When light has created extra electrons in a silicon wafer, some of them diffuse to the two faces and recombine there. The speed of the loss at a face is expressed by a recombination velocity $S$. How long does the surface-limited decay take, if the wafer has thickness $W$ and the electrons have diffusion coefficient $D$?

Late in the decay only the slowest mode survives, a cosine across the thickness. Matching the diffusive flux to the loss at each face fixes its phase $u$ there, between 0 and $\pi/2$, and with it the surface time $\tau$:

$$u\tan u = h,\qquad h=\frac{SW}{2D},\qquad \tau=\frac{W^2}{4Du^2}.$$

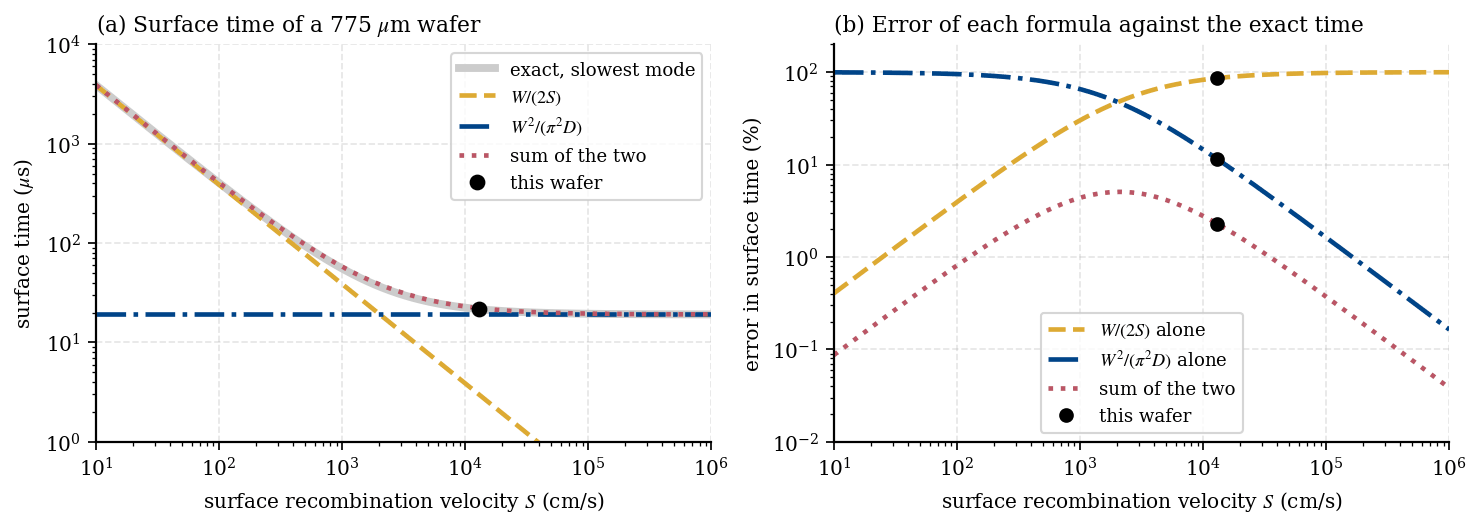

**Panel (a): two limits.** For small $h$, $u^2\approx h$ and $\tau\approx W/(2S)$: electrons wait for the surface to take them. For large $h$, $u\to\pi/2$ and $\tau\to W^2/(\pi^2D)$: they are limited by the journey. These are the yellow slope and the blue plateau, and they are equal at $S=\pi^2D/(2W)$, where the lines cross. The dotted curve adds the waiting time to the travel time, and it follows the grey exact curve even through the bend.

**Panel (b): why adding works.** Take each limit one term further.

- Small $h$: $u\tan u\approx u^2+u^4/3$, so $1/u^2\approx 1/h+1/3$ and
$$\tau\approx\frac{W}{2S}+\frac{W^2}{12D}.$$
The sum has $\pi^2$ where the exact expansion has 12.

- Large $h$: $u\approx\frac{\pi}{2}\left(1-\frac1h\right)$, so
$$\tau\approx\frac{W^2}{\pi^2D}+\frac{8}{\pi^2}\,\frac{W}{2S}.$$
The sum has 1 where the exact expansion has $8/\pi^2\approx0.81$.

So in both limits the sum supplies nearly the right correction, slightly too large. Comparing what it leaves over with what a single formula misses gives two pure numbers:

$$\frac{12}{\pi^2}-1\approx0.216,\qquad \frac{\pi^2}{8}-1\approx0.234.$$

Neither contains $W$, $D$ or $S$. The dotted error should therefore run parallel to the yellow one on the far left, 4.6 times lower, and parallel to the blue one on the far right, 4.3 times lower.

**The test.** At the left edge yellow reads about 0.4 %. Dividing by 4.6 gives 0.09 %, just below the $10^{-1}$ line, where the dotted curve begins. Repeat this at the right edge with blue and 4.3.

Between the edges the expansions no longer hold, and the exact solution must decide. The dotted hump peaks close to the crossing of the other two curves; its height is the largest error that adding the times costs anywhere in the drawn range.

The black points mark a model wafer with properties close to those of p-type silicon. It lies to the right of the crossing, so its electrons spend most of their surface time travelling, and a still more damaged surface could shorten that time only a little.

Timing: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
